Path-survival model of grain-boundary transmission, and its translation into a Mayadas–Shatzkes reflection coefficient

STATEMENT

Grain boundaries are modelled as parallel planes normal to the current, with mean spacing D. Let λ be the mean free path inside the grains, ρ0 the resistivity without boundaries and ρ the resistivity with them. If an electron keeps its drift with probability t at each plane crossed, then

ρ0/ρ = F(v) = 3 [1/(2v) − 1/v² + ln(1+v)/v³], with v = (λ/D) ln(1/t).

For small v, ρ/ρ0 = 1 + 3v/4 − 3v²/80 + …, so the leading fractional rise is 3v/4.

The Mayadas–Shatzkes model describes the same planes by a reflection coefficient R:

ρ0/ρ = G(α) = 3 [1/3 − α/2 + α² − α³ ln(1+1/α)], with α = (λ/D) R/(1−R).

A fitted t and a fitted R describe the same resistivity when G(α) = F(v). This condition replaces the identification t = 1 − R. In the two limits λ/D → 0 and λ/D → ∞ at fixed t it gives

R → ln(1/t) / [2 + ln(1/t)].

PREMISES AND CONVENTIONS

The electrons are degenerate, with a spherical Fermi surface and a uniform λ. The macroscopic field is uniform and points along the current. Surface scattering is left out. The angle θ is measured from the current axis, and μ = |cos θ| lies between 0 and 1.

A path of length s counts sμ/D crossings. This count is treated as continuous, so the boundaries leave a fraction t^(sμ/D) of the drift, with 0 < t < 1. The Mayadas–Shatzkes formula is taken with the phase factor of its irregular plane spacings set to one. Both models use the same λ, D and ρ0.

The example is a model columnar metal film with grains of D = 40 nm and t = 0.7. Its mean free path is an assumed λ = 40 nm. The numbers below belong to this model film.

WRONG ATTEMPT (the answer reached here is false)

Task: the film has been fitted with the path-survival model, which gave t = 0.7. It is to be entered in a list of Mayadas–Shatzkes reflection coefficients.

Step 1. An electron that meets a boundary is either transmitted or reflected, so the two probabilities add up to one.

Step 2. Hence R = 1 − t = 0.300.

Step 3. The Mayadas–Shatzkes parameter is α = (λ/D) R/(1−R) = 0.429.

Wrong answer: the film is listed with R = 0.300, and its resistivity ratio is ρ/ρ0 = 1/G(α) = 1.60.

THE SYMPTOM

The fitted t already fixes the resistivity. With v = 0.357, the path-survival formula gives ρ/ρ0 = 1.26. The listed R gives 1.60. One film has been assigned two resistivities, although λ, D and ρ0 were left unchanged.

The conflict occurs for every t between 0 and 1. Setting R = 1 − t makes α = (λ/D)(1−t)/t. Since ln y < y − 1 for y > 1, the choice y = 1/t gives α > v. The proof below shows that boundaries add vμ/λ to the inverse mean free path in one model and α/(μλ) in the other. For 0 < μ < 1, α/μ > α > v > vμ. The identification therefore raises the scattering in every such direction, and with it the calculated resistivity.

THE FAULTY LINE

The fault is in Step 2. Step 1 concerns a single encounter described by a single pair of probabilities. The fitted t and R are parameters of two different laws for the loss of drift:

path survival: 1/L = (1/λ)(1 + vμ)
Mayadas–Shatzkes: 1/L = (1/λ)(1 + α/μ)

Here L(μ) is the effective mean free path. In the first law the boundary term grows with μ, because a path closer to the current axis crosses more planes per unit length. In the second it falls with μ. The sum rule of Step 1 does not connect the coefficients of these two laws.

The weak-scattering limit isolates the effect of angle. Conductivity weights directions by 3μ². With this weight the mean of μ is 3/4 and the mean of 1/μ is 3/2. Equal small values of v and α thus produce resistivity rises that differ by a factor of 2.

MENDED DERIVATION

1. Survival along a path. Scattering inside the grains leaves a fraction exp(−s/λ) of the drift after a path length s. Including the boundaries, the surviving fraction is

P(s, μ) = exp(−s/λ) t^(sμ/D) = exp[−(s/λ)(1 + vμ)].

The effective mean free path is its integral over s from 0 to ∞:

L(μ) = λ/(1 + vμ).

2. Conductivity. The field displaces the electron distribution in a given direction by an amount proportional to cos θ · L(μ). The current carried by that displacement contains another factor cos θ. The contribution of each direction is therefore proportional to μ² L(μ). Solid angle is uniform in cos θ, so division by the result without boundaries gives

ρ0/ρ = ∫ μ² L dμ / ∫ μ² λ dμ = 3 ∫ μ²/(1 + vμ) dμ,

with all integrals over μ running from 0 to 1.

3. Integration. Polynomial division gives

μ²/(1 + vμ) = μ/v − 1/v² + 1/[v²(1 + vμ)].

The three terms integrate to 1/(2v), −1/v² and ln(1+v)/v³. Multiplication by 3 gives F(v).

4. Small v. Expanding the integrand gives

F = 1 − 3v/4 + 3v²/5 − …

The reciprocal has linear coefficient 3/4 and quadratic coefficient (3/4)² − 3/5 = −3/80. This proves the expansion in the statement. For the model film, the linear formula gives ρ/ρ0 = 1.268, and the full formula gives 1.264.

5. The Mayadas–Shatzkes side. Its effective mean free path is L = λ/(1 + α/μ). The same angular average gives

ρ0/ρ = 3 ∫ μ³/(μ + α) dμ.

Division yields μ³/(μ + α) = μ² − αμ + α² − α³/(μ + α), and integration gives G(α). To first order, G = 1 − 3α/2.

6. Matching. The integrand μ³/(μ + α) decreases as α increases. Hence G falls continuously from 1 at α = 0 towards 0 as α → ∞. Since F(v) lies between 0 and 1 for v > 0, the equation

G(α) = F(v)

has exactly one positive solution α. Inverting the definition of α then gives

R = α/(α + λ/D).

For the model film, the solution is α = 0.183, and therefore R = 0.155. Substituting this R into the Mayadas–Shatzkes formula returns ρ/ρ0 = 1.26, the resistivity ratio given by the fitted t.

Step 6, the matching of G(α) to F(v), is plotted as R against t for λ = 40 nm and D = 40 nm, together with the identification R = 1 − t. The matched R lies below 1 − t over the whole plotted range. The vertical line marks the model film, with t = 0.7.

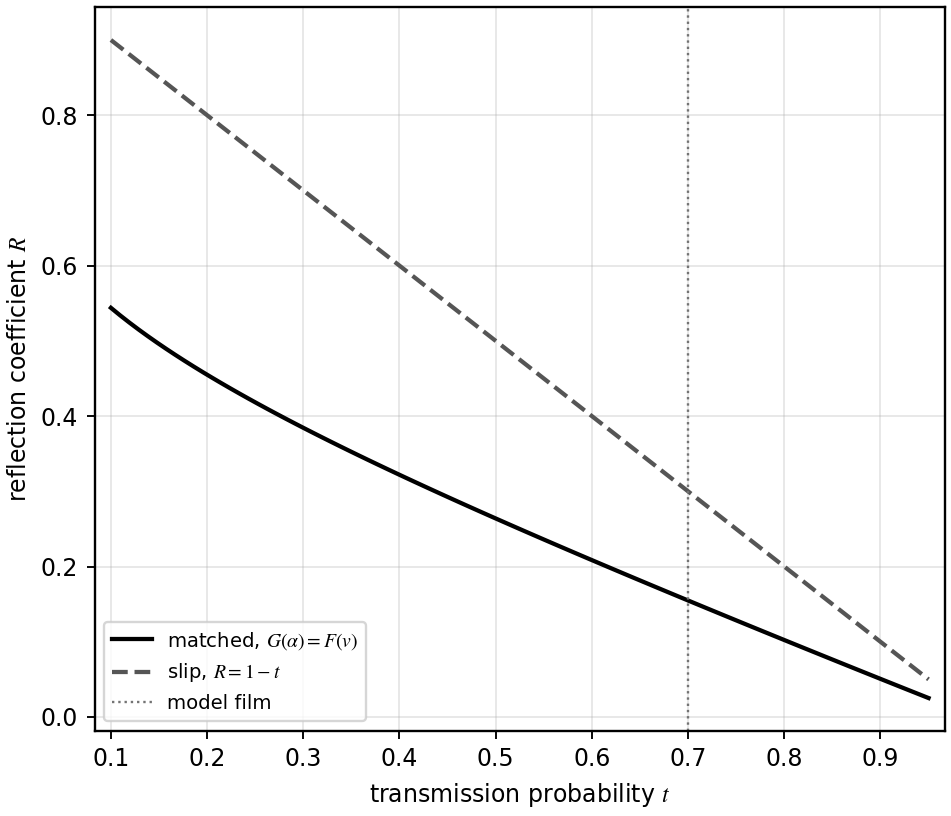

7. The two limits. For small v, equality of the linear terms requires 3α/2 = 3v/4, hence α/v → 1/2. For large v, the integrals give F → 3/(2v) and G → 3/(4α), which again require α/v → 1/2. At fixed t these limits correspond to λ/D → 0 and λ/D → ∞. In both,

R/(1−R) → (1/2) ln(1/t),

which is the limiting formula in the statement. If t also approaches 1, it becomes R ≈ (1−t)/2. The identification R = 1 − t then overstates R by a factor of 2.

For t = 0.7 the limiting formula gives R = 0.151, whereas the full match at the film's λ/D gives 0.155. The matched R thus depends on λ/D as well as on t, and a translation between fitted values must state both.

SIZE OF THE ERROR

For the model film:

Reflection coefficient: 0.300 from the slip, 0.155 from the match. The slip overstates R by a factor of 1.94.

Resistivity ratio ρ/ρ0: 1.60 from the slip, 1.26 from the match. The slip overstates the resistivity by 26.9 percent.

Boundary contribution ρ/ρ0 − 1: 0.603 from the slip, 0.264 from the match. The slip overstates this contribution by a factor of 2.29.

The same λ and D with three values of t give:

t = 0.9: slip R = 0.100, matched R = 0.0507; slip ρ/ρ0 = 1.16, correct ρ/ρ0 = 1.08
t = 0.7: slip R = 0.300, matched R = 0.155; slip ρ/ρ0 = 1.60, correct ρ/ρ0 = 1.26
t = 0.5: slip R = 0.500, matched R = 0.264; slip ρ/ρ0 = 2.38, correct ρ/ρ0 = 1.51

TRANSLATION IN THE OTHER DIRECTION

Suppose a Mayadas–Shatzkes fit to a second model film with the same λ and D gives R = 0.300. Its resistivity ratio is then 1.60. Solving F(v) = G(α) for v gives v = 0.827, and the definition of v gives

t = exp(−vD/λ) = 0.437.

The identification t = 1 − R would instead assign this film t = 0.7. With that value the path-survival formula returns ρ/ρ0 = 1.26, below the fitted ratio. The slip therefore understates boundary scattering in this direction of translation, and overstates it in the other.